Dear colleague,

The charges and exchange phases of the excitations on an Abelian quantum Hall edge are fixed by an integer matrix $K$ and an integer vector $t$. The exponents of their tunnelling currents obey a bound set by $K$, and they are independent of the interactions on the edge if and only if all modes travel in the same direction. I derive these statements for you below and then put in numbers for three modes at $\nu=3/7$.

## Premises

I write $x$ for the coordinate along the edge, $\tau$ for real time and $q=-e$ for the charge of the electron. Vectors are columns, and $\mathsf T$ denotes the transpose.

**Fields.** The bulk is gapped, and the edge is straight and infinitely long. Its low-energy degrees of freedom are $N$ real boson fields $\phi_i$, with densities $n_i=\partial_x\phi_i/2\pi$ and equal-time commutators

$$[\phi_i(x),\phi_j(y)]=i\pi\,(K^{-1})_{ij}\,\mathrm{sgn}(x-y). \tag{1}$$

The matrix $K$ is symmetric and invertible, with integer entries. The electric charge density is $q\,t^{\mathsf T}n$, where the charge vector $t$ has integer entries.

**Energy.** The Hamiltonian is

$$H=\frac{\hbar}{4\pi}\int dx\;\partial_x\phi^{\mathsf T}V\,\partial_x\phi=\pi\hbar\int dx\;n^{\mathsf T}Vn. \tag{2}$$

The matrix $V$ has the dimension of a velocity and contains the confining potential and the short-range interactions between the densities. It is real, symmetric, independent of $x$ and positive definite, so that every density fluctuation costs energy. There is no term that scatters particles from one mode to another. By "independent of the interactions" I mean having the same value for every such $V$ at fixed $K$ and $t$.

**Excitations.** Each nonzero integer vector $l$ labels an excitation, created by

$$O_l(x)=\exp\!\left[-i\,l^{\mathsf T}\phi(x)\right].$$

Correlation functions are taken in the ground state, with a short-distance cutoff $\alpha$. Exponents refer to lengths much greater than $\alpha$ and to times much longer than any mode needs to travel that distance.

## The Hall conductance

Differentiating (1) with respect to $x$ gives

$$[n_i(x),\phi_j(y)]=i\,(K^{-1})_{ij}\,\delta(x-y). \tag{3}$$

With (2) and (3), the Heisenberg equation becomes

$$\partial_\tau\phi=\frac{i}{\hbar}[H,\phi]=-2\pi K^{-1}Vn=-K^{-1}V\,\partial_x\phi. \tag{4}$$

One more derivative with respect to $x$ turns this into a continuity equation, $\partial_\tau n+\partial_x j=0$, with the currents $j=K^{-1}Vn$.

Suppose you bring the whole edge into equilibrium with a contact at voltage $U$, so that its electrochemical potential shifts by $\mu=qU$. The mean densities then minimise $\pi\hbar\,n^{\mathsf T}Vn-\mu\,t^{\mathsf T}n$. Setting the gradient to zero gives $hVn=\mu t$, with $h=2\pi\hbar$. The same product $Vn$ appears in the currents, so $V$ drops out and $j=(\mu/h)K^{-1}t$. The electric current $I=q\,t^{\mathsf T}j$ is

$$I=\nu\,\frac{e^2}{h}\,U,\qquad \nu=t^{\mathsf T}K^{-1}t. \tag{5}$$

The opposite edge of a Hall bar is the mirror image, $x\to-x$, and carries its current the other way. If each edge is in equilibrium and their voltages differ by $U$, the net current is therefore (5). This identifies $\nu$ as the Hall conductance in units of $e^2/h$, which is what I mean by the filling factor.

## Charge and exchange phase

If the commutator of two operators $X$ and $Y$ is a number, then $[X,e^Y]=[X,Y]\,e^Y$ and $e^Xe^Y=e^Ye^Xe^{[X,Y]}$. The first identity, together with (3), gives

$$[t^{\mathsf T}n(x),O_l(y)]=Q(l)\,\delta(x-y)\,O_l(y),\qquad Q(l)=t^{\mathsf T}K^{-1}l. \tag{6}$$

Thus $O_l(y)$ adds the charge $qQ(l)$ at the point $y$.

In the second identity take $X=-i\,l^{\mathsf T}\phi(x)$ and $Y=-i\,l^{\mathsf T}\phi(y)$. By (1), $[X,Y]=-i\pi\,l^{\mathsf T}K^{-1}l\;\mathrm{sgn}(x-y)$, and so

$$O_l(x)\,O_l(y)=e^{-i\theta\,\mathrm{sgn}(x-y)}\,O_l(y)\,O_l(x),\qquad \theta=\pi\,l^{\mathsf T}K^{-1}l. \tag{7}$$

This equation fixes my sign convention for the statistical angle $\theta$. The phase depends on $\theta$ modulo $2\pi$, but below I need the unreduced number $l^{\mathsf T}K^{-1}l$.

For $l=Km$ with an integer vector $m$, (6) and (7) give $Q=t^{\mathsf T}m$ and $\theta=\pi\,m^{\mathsf T}Km$. When $t^{\mathsf T}m=1$ and $m^{\mathsf T}Km$ is odd, the excitation is a fermion with the charge of the electron, and I call $O_l$ an electron operator. Neither (6) nor (7) contains $V$.

## Normal modes and chirality

Because $V$ is positive definite, it has a positive definite square root. The matrix $V^{-1/2}KV^{-1/2}$ is real, symmetric and invertible, so an orthogonal matrix $R$ diagonalises it, and none of its eigenvalues is zero. Write these eigenvalues as $\sigma_a/v_a$, with $\sigma_a=\pm1$ and $v_a>0$, and let $\sigma$ and $v$ be the diagonal matrices with entries $\sigma_a$ and $v_a$. The matrix $M=V^{-1/2}R\,v^{1/2}$ then satisfies

$$M^{\mathsf T}KM=\sigma,\qquad M^{\mathsf T}VM=v. \tag{8}$$

Inverting the first relation and using $\sigma^{-1}=\sigma$ gives

$$K^{-1}=M\sigma M^{\mathsf T}. \tag{9}$$

Now define new fields by $\phi=M\chi$. Equations (1), (2) and (4) become

$$[\chi_a(x),\chi_b(y)]=i\pi\sigma_a\delta_{ab}\,\mathrm{sgn}(x-y),$$

$$H=\frac{\hbar}{4\pi}\sum_a v_a\int dx\,(\partial_x\chi_a)^2,\qquad \partial_\tau\chi_a=-\sigma_av_a\,\partial_x\chi_a.$$

The fields $\chi_a$ are independent, and each is a function of $x-\sigma_av_a\tau$. Mode $a$ therefore travels with the signed velocity $w_a=\sigma_av_a$, towards positive $x$ if $\sigma_a=+1$.

By (8), $K$ and $\sigma$ are congruent. Sylvester's law of inertia states that congruent real symmetric matrices have the same numbers of positive and of negative eigenvalues. Hence the numbers $N_+$ and $N_-$ of forward and backward modes equal the numbers of positive and negative eigenvalues of $K$. Interactions change the speeds, but they cannot change $N_+$ or $N_-$. The net chirality $N_+-N_-$ is the signature of $K$.

The signature determines the heat current. In equilibrium at temperature $T$, a boson mode with frequencies $v_ak$ carries, in its own direction, the energy current

$$\int_0^\infty\frac{dk}{2\pi}\,\frac{\hbar v_a^2k}{e^{\hbar v_ak/k_BT}-1}=\frac{\pi^2k_B^2T^2}{6h}.$$

The speed cancels. Summing with the signs $\sigma_a$ and differentiating with respect to $T$ gives the thermal Hall conductance $(N_+-N_-)\,\pi^2k_B^2T/3h$, provided all modes of an edge share one temperature.

## The scaling dimension

Expand each normal mode in boson operators with $[b_{ak},b^\dagger_{a'k'}]=\delta_{aa'}\delta(k-k')$:

$$\chi_a(x,\tau)=\int_0^\infty\frac{dk}{\sqrt k}\,e^{-k\alpha/2}\left[b_{ak}\,e^{ik(\sigma_ax-v_a\tau)}+b^\dagger_{ak}\,e^{-ik(\sigma_ax-v_a\tau)}\right].$$

This solves the equation of motion. Its equal-time commutator is

$$2i\int_0^\infty\frac{dk}{k}\,e^{-k\alpha}\sin[\sigma_ak(x-y)]=2i\sigma_a\arctan\frac{x-y}{\alpha},$$

which tends to $i\pi\sigma_a\,\mathrm{sgn}(x-y)$ as $\alpha\to0$, so the normalisation is the required one. Each $b^\dagger_{ak}$ raises the energy by $\hbar v_ak>0$, and the ground state is therefore annihilated by every $b_{ak}$. In that state

$$\langle\chi_a(x,\tau)\chi_a(0,0)\rangle-\langle\chi_a(0,0)^2\rangle=\int_0^\infty\frac{dk}{k}\,e^{-k\alpha}\left[e^{ik(\sigma_ax-v_a\tau)}-1\right]=\ln\frac{\alpha}{\alpha+i(v_a\tau-\sigma_ax)}. \tag{10}$$

The last step is Frullani's integral, $\int_0^\infty(e^{-kz}-e^{-k\alpha})\,dk/k=\ln(\alpha/z)$ for $\mathrm{Re}\,z>0$.

In terms of the normal modes, $l^{\mathsf T}\phi=\sum_ac_a\chi_a$ with $c=M^{\mathsf T}l$. The $c_a$ are real, and I call $c_a^2$ the weight of the operator in mode $a$. For $X$ and $Y$ linear in the boson operators, Wick's theorem gives

$$\langle e^Xe^Y\rangle=\exp\left[\langle XY\rangle+\tfrac12\langle X^2\rangle+\tfrac12\langle Y^2\rangle\right].$$

Take $X=i\,l^{\mathsf T}\phi(x,\tau)$ and $Y=-i\,l^{\mathsf T}\phi(0,0)$. The exponent is then the sum over $a$ of $c_a^2$ times (10), and

$$\langle O_l^\dagger(x,\tau)\,O_l(0,0)\rangle=\prod_a\left[\frac{\alpha}{\alpha+i(v_a\tau-\sigma_ax)}\right]^{c_a^2}. \tag{11}$$

The scaling dimension $\Delta(l)$ is defined by the decay of this function as $|\tau|^{-2\Delta}$ at $x=0$ and long times. From (11),

$$2\Delta(l)=\sum_ac_a^2=l^{\mathsf T}MM^{\mathsf T}l. \tag{12}$$

## The bound

Let $W_+$ be the total weight in the forward modes and $W_-$ the total weight in the backward modes. Both are sums of squares, so neither is negative. Equations (12) and (9) say that

$$2\Delta(l)=W_++W_-,\qquad l^{\mathsf T}K^{-1}l=\sum_a\sigma_ac_a^2=W_+-W_-.$$

The dimension measures the sum of the two weights, and the statistical angle measures their difference. Since $W_++W_-=|W_+-W_-|+2\min(W_+,W_-)$, we obtain

$$\boxed{\,2\Delta(l)=\left|l^{\mathsf T}K^{-1}l\right|+2\min(W_+,W_-)\;\ge\;\left|l^{\mathsf T}K^{-1}l\right|\,} \tag{13}$$

Equality holds if and only if all the weight of the operator lies in modes of one direction.

**All modes co-propagate.** In this case $\sigma=\pm\mathbf 1$, where $\mathbf 1$ is the unit matrix, and (9) gives $MM^{\mathsf T}=\pm K^{-1}$. Hence $2\Delta(l)=|l^{\mathsf T}K^{-1}l|$ for every $l$ and every $V$. The interactions can move weight between modes, but they leave its sum unchanged.

**Both directions are present.** Fix any $l\neq0$ and any allowed $V$. Since $M$ is invertible, $c\neq0$, and we can choose a forward mode $a$ and a backward mode $b$ for which $c_a$ and $c_b$ are not both zero. Let $\Lambda$ act on these two modes as

$$\Lambda=\begin{pmatrix}\cosh\eta&\sinh\eta\\ \sinh\eta&\cosh\eta\end{pmatrix},$$

with real $\eta$, and as the identity on the others. Because $\cosh^2\eta-\sinh^2\eta=1$, we have $\Lambda^{\mathsf T}\sigma\Lambda=\sigma$. The matrix $M'=M\Lambda$ therefore satisfies (8) with the same $K$ and with the new interaction matrix

$$V'=(M'^{-1})^{\mathsf T}\,v\,M'^{-1}.$$

This matrix is symmetric and positive definite, so the premises allow it. The new amplitudes are $c'=\Lambda^{\mathsf T}c$. The weights in all other modes stay as they were, while

$$c_a'^2+c_b'^2=\tfrac12(c_a+c_b)^2e^{2\eta}+\tfrac12(c_a-c_b)^2e^{-2\eta}.$$

At least one of the two coefficients is positive, so $\Delta(l)$ grows without limit as $\eta$ goes to one of $\pm\infty$. On such an edge the dimension of every operator $O_l$ depends on $V$, and the premises give it no upper bound. The two cases together prove that $\Delta(l)$ is independent of the interactions if and only if all modes co-propagate.

## What your tunnelling current measures

Let a point contact transfer the excitation $l$, with $Q\neq0$, between the edge and a second conductor that is otherwise independent of it. I work at zero temperature and to lowest order in the tunnelling amplitude. A bias $U>0$ supplies the energy $\hbar\omega=|Q|eU$ per transfer, and I take $\omega\ll v_a/\alpha$ for all $a$.

By the golden rule, the transfer rate is proportional to $\int d\tau\,e^{i\omega\tau}$ times the product of the correlation functions of the two conductors at the contact. By (11), the edge contributes a factor proportional to $(\epsilon+i\tau)^{-2\Delta}$, with $\epsilon\to0^+$. If the product has the total exponent $p>0$, Euler's integral for the gamma function gives

$$\frac{1}{(\epsilon+i\tau)^p}=\frac{1}{\Gamma(p)}\int_0^\infty d\omega'\,\omega'^{\,p-1}\,e^{-\omega'(\epsilon+i\tau)}.$$

Its Fourier transform is thus proportional to $\omega^{p-1}$ for $\omega>0$ and vanishes for $\omega<0$. The reverse process has zero rate, and $I\propto U^{p-1}$.

A metal of free electrons with a constant density of states has a constant spectral weight, so it contributes the exponent 1 and $p=2\Delta+1$. A second edge with the same dimension, reached through the Hall fluid, gives $p=4\Delta$. Therefore

$$I\propto U^{2\Delta}\quad\text{(electron from a metal)},\qquad I\propto U^{4\Delta-1}\quad\text{(edge to edge)}. \tag{14}$$

By (13), the exponent for a given operator is at least $|l^{\mathsf T}K^{-1}l|$ in the first arrangement and at least $2|l^{\mathsf T}K^{-1}l|-1$ in the second.

## Three modes at ν = 3/7

I compare two assumed model edges, both with $t=(1,1,1)^{\mathsf T}$. Let $C$ be the $3\times3$ matrix with every entry equal to 1, and take

$$K_A=\mathbf 1+2C=\begin{pmatrix}3&2&2\\2&3&2\\2&2&3\end{pmatrix},\qquad K_B=\begin{pmatrix}3&0&0\\0&7&0\\0&0&-21\end{pmatrix}.$$

**Edge A.** The eigenvalues of $K_A$ are 7, 1 and 1, so all three modes move forward. From $C^2=3C$ follows $K_A^{-1}=\mathbf 1-\tfrac27C$, and (5) gives $\nu=3-\tfrac{18}{7}=\tfrac37$. With $S=l_1+l_2+l_3$, equations (6), (7) and (13) give

$$Q=\frac S7,\qquad 2\Delta=\frac\theta\pi=l^{\mathsf T}l-\frac27S^2=\frac{S^2}{21}+\frac13\sum_{i<j}(l_i-l_j)^2.$$

The excitation $l=(1,0,0)^{\mathsf T}$ has $Q=1/7$ and $2\Delta=5/7$, while $l=(1,1,1)^{\mathsf T}$ has $Q=3/7$ and $2\Delta=3/7$. The latter is the smallest dimension on this edge, because the last term in the formula is at least $2/3$ unless all $l_i$ are equal. The electron operator with $m=(1,0,0)^{\mathsf T}$ has $l=(3,2,2)^{\mathsf T}$ and $l^{\mathsf T}K_A^{-1}l=3$.

**Edge B.** Here $\nu=\tfrac13+\tfrac17-\tfrac1{21}=\tfrac37$ as well, but one mode moves backward and the signature is 1. The electron operator with the same $m$ has $l=(3,0,0)^{\mathsf T}$ and $l^{\mathsf T}K_B^{-1}l=3$. Both electron operators thus obey the same bound, $2\Delta\ge3$.

To compute their weights, note from (8) and (9) that $K^{-1}V=M\sigma vM^{-1}$, so its eigenvalues are the signed velocities $w_a$. The projector on mode $a$ is $P_a=ME_aM^{-1}$, where $E_a$ has a 1 in the $a$th diagonal place and zeros elsewhere. By (9), $P_aK^{-1}=\sigma_aME_aM^{\mathsf T}$. For distinct velocities, Lagrange's interpolation formula gives $P_a$, and so

$$c_a^2=\sigma_a\,l^{\mathsf T}P_aK^{-1}l,\qquad P_a=\prod_{b\neq a}\frac{K^{-1}V-w_b\mathbf 1}{w_a-w_b}.$$

On both edges I use $V=v_0\left[\mathrm{diag}(d_1,d_2,d_3)+gC\right]$, where $g$ is the strength of an interaction that couples to the total charge density. The assumed parameters are $v_0$ = 10 km/s, $d_1$ = 2, $d_2$ = 3, $d_3$ = 4, and $g$ = 1 or 20. The results in the table belong to these models. Modes are listed in order of decreasing signed velocity.

| Edge | $g$ | $w_1,\ w_2,\ w_3$ (km/s) | $c_1^2,\ c_2^2,\ c_3^2$ | $2\Delta$ |
|---|---|---|---|---|
| A | 1 | 36.0, 24.5, 8.10 | 0.010, 0.330, 2.660 | 3.000 |
| A | 20 | 90.2, 35.7, 24.2 | 2.223, 0.071, 0.706 | 3.000 |
| B | 1 | 10.7, 4.79, −2.20 | 2.595, 0.429, 0.024 | 3.048 |
| B | 20 | 92.5, 4.97, −2.68 | 2.330, 0.830, 0.159 | 3.319 |

On edge A the larger part of the weight lies in the slowest mode at the weaker coupling and in the fastest mode at the stronger one, yet the sum stays at 3. On edge B the sum exceeds 3 by twice the weight in the backward mode, as (13) requires: by 0.048 at the weaker coupling and by 0.319 at the stronger.

Edge A stays on the bound $2\Delta=3$ at every coupling, while edge B rises above it by twice its backward weight and, for this family of $V$, levels off at large $g$. You see this in the figure, where I plot $2\Delta$ of the two electron operators against $g$ at fixed $d_1$ = 2, $d_2$ = 3 and $d_3$ = 4. The vertical lines mark the two couplings of the table, $g$ = 1 and $g$ = 20.

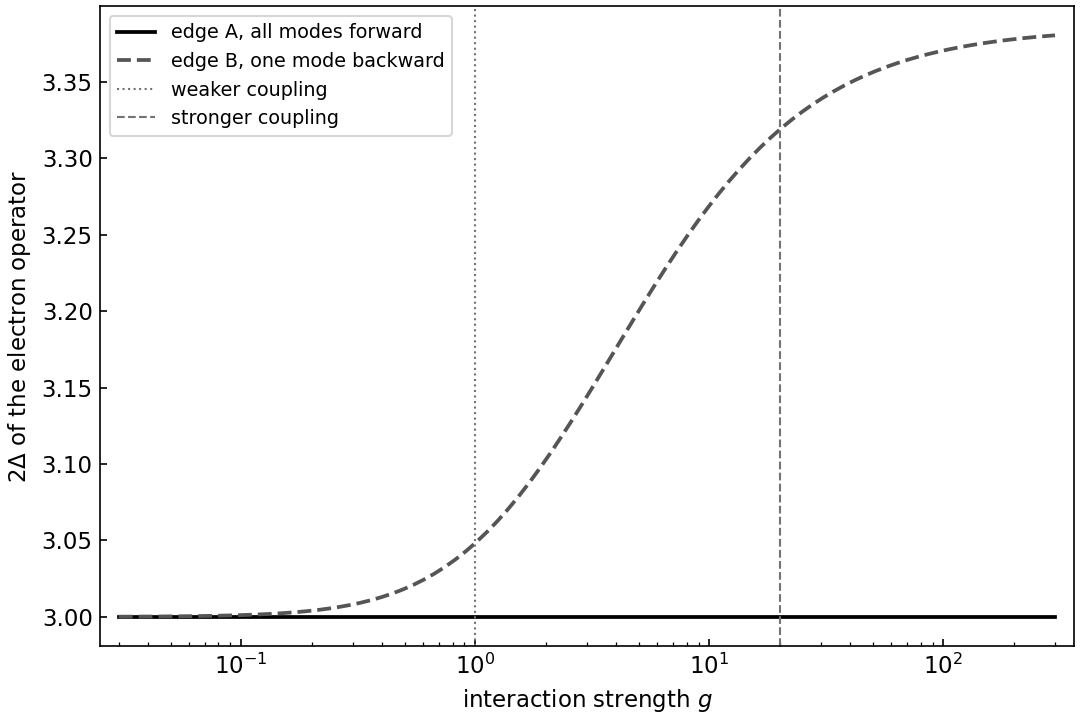

Suppose you inject electrons from a metal through these operators and double the bias. By (14) the current is multiplied by $2^{2\Delta}$. On edge A that factor is 8 at both couplings. On edge B, which has the same Hall conductance and the same electron charge and exchange phase, it is 8.27 at $g$ = 1 and 9.98 at $g$ = 20.